# Four gates in a metal-base transistor

An electron crosses a model Si/CoSi₂/Si stack from the Si emitter, through a metallic CoSi₂ base of thickness $W$, into the Si collector. The transfer ratio $\alpha$ is the collected electron flux divided by the forward flux crossing the emitter barrier maximum.

The model has one electron energy, normal incidence and one isotropic parabolic band per layer. Its premises are:

- Near the emitter maximum, one phonon collision may occur, with probability $p_E$. It returns the electron to the emitter.
- The emitter–base interface reflects nothing.
- In the base, the mean free path is $\lambda$. Any collision there removes the electron through the base contact.
- The collector interface is an abrupt, lossless step. A reflected electron also leaves through the base contact.
- Near the collector maximum, one phonon collision may occur, with probability $p_C$. It returns the electron to the base, where it is lost. The potential beyond the step reflects nothing further.

The chances at successive gates are independent.

## Gate by gate

**Predict:** if a base of thickness $W$ passes half the electrons, what does one of thickness $2W$ pass?

It passes one quarter, because the two halves act in succession. Cut the base into $N$ slices, each with survival probability $1-W/(N\lambda)$. Then

$$\lim_{N\to\infty}\left(1-\frac{W}{N\lambda}\right)^N=e^{-W/\lambda}.$$

The phonon gates have survival factors $\alpha_E=1-p_E$ and $\alpha_C=1-p_C$. The step remains.

**Predict:** the electron's energy lies above the step. Must it be transmitted?

Place the step at $x=0$, with the base (1) on the left and the collector (2) on the right:

$$\psi_1=e^{ik_1x}+r\,e^{-ik_1x},\qquad \psi_2=t\,e^{ik_2x}.$$

Take $\psi$ and $\psi'/m^*$ as continuous. With the normal velocities $v_j=\hbar k_j/m_j^*$, this gives

$$1+r=t,\qquad v_1(1-r)=v_2t,$$

and therefore

$$r=\frac{v_1-v_2}{v_1+v_2},\qquad t=\frac{2v_1}{v_1+v_2}.$$

Flux is velocity times density, so the transmitted fraction is

$$T=\frac{v_2}{v_1}t^2=\frac{4v_1v_2}{(v_1+v_2)^2},\qquad 1-T=r^2.$$

Unequal velocities cause reflection even above the step. Equal velocities give $T=1$.

## The closed form

**Predict:** how do the four gates combine?

An electron must pass all four, so the probabilities multiply:

$$\boxed{\alpha=(1-p_E)\,e^{-W/\lambda}\,\frac{4v_1v_2}{(v_1+v_2)^2}\,(1-p_C)}$$

## Put in numbers

All parameters here are assumed and describe the model stack. The masses are $m_1^*/m_e$ = 1 and $m_2^*/m_e$ = 0.3. The collector band edge lies 6 eV above the bottom of the base band, and the electron has kinetic energy $E_2$ = 0.1 eV in the collector. Its kinetic energy in the base is therefore $E_1$ = 6.1 eV.

From $v_j=\sqrt{2E_j/m_j^*}$:

- $v_1$ = 1.46 × 10⁶ m/s
- $v_2$ = 3.42 × 10⁵ m/s
- $T$ = 0.614

Take also $\lambda$ = 10 nm, $p_E$ = 0.05 and $p_C$ = 0.1.

| $W$ (nm) | $\alpha$ | $\ln\alpha$ |
|---:|---:|---:|
| 2 | 0.430 | −0.844 |
| 5 | 0.319 | −1.14 |
| 10 | 0.193 | −1.64 |

## Compare with the general statement

For gates passed in succession at fixed energy and normal incidence, the general statement is

$$\alpha=\alpha_E\,e^{-W/\lambda}\,T\,\alpha_C,$$

$$\ln\alpha=-\frac{W}{\lambda}+b,\qquad b=\ln(\alpha_E T\alpha_C).$$

The model matches it term by term, with $\alpha_E=1-p_E$ and $\alpha_C=1-p_C$. If $\alpha_E$, $T$, $\alpha_C$ and $\lambda$ do not depend on $W$, the plot of $\ln\alpha$ against $W$ is a straight line.

**Predict:** does the line extrapolate to $\alpha=1$ at $W=0$?

It does not when at least one of the three remaining factors is below 1. Their product is then below 1, and $b<0$. The first and last table rows give

$$\lambda=\frac{W_3-W_1}{\ln(\alpha_1/\alpha_3)},\qquad b=\ln\alpha_1+\frac{W_1}{\lambda}.$$

These return $\lambda$ = 10.0 nm and $b$ = −0.644. The extrapolated transfer ratio is $e^b$ = 0.525, which equals $\alpha_ET\alpha_C$.

The two lines run parallel, a vertical distance $-b$ = 0.644 apart, and only the one for the base gate alone reaches $\ln\alpha=0$ at $W=0$. They show $\ln\alpha$ against $W$ for all four gates and for the base gate alone, with $\lambda$ = 10 nm, $p_E$ = 0.05, $p_C$ = 0.1 and $T$ = 0.614 held fixed. The points are the table rows.

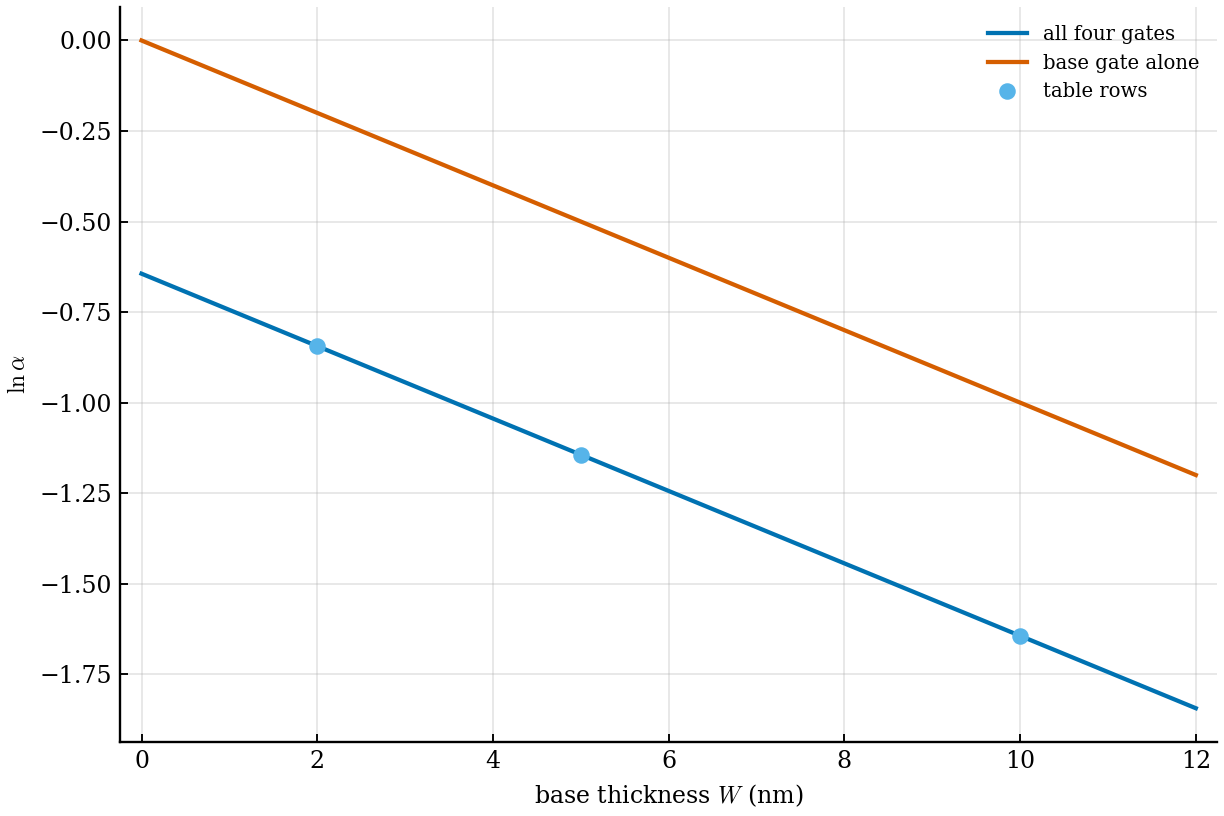

## Two checks on your understanding

**1. Predict:** someone uses one thickness and sets $b=0$. Is the inferred mean free path too long or too short?

The inferred length is

$$\lambda_{\rm app}=\frac{W}{-\ln\alpha}=\frac{\lambda}{1-b\lambda/W}.$$

Since $b<0$, it is too short. At $W$ = 5 nm it is 4.37 nm instead of 10 nm. The error comes from charging the losses at the other gates to the base.

**2. Predict:** now divide the collected flux by the net emitter flux, after subtracting the electrons returned to the emitter. What changes?

The denominator shrinks by the factor $\alpha_E$, so the new ratio is

$$\frac{\alpha}{\alpha_E}=e^{-W/\lambda}\,T\,\alpha_C.$$

The slope stays $-1/\lambda$, while the intercept becomes $\ln(T\alpha_C)$. At $W$ = 5 nm the ratio rises from 0.319 to 0.335.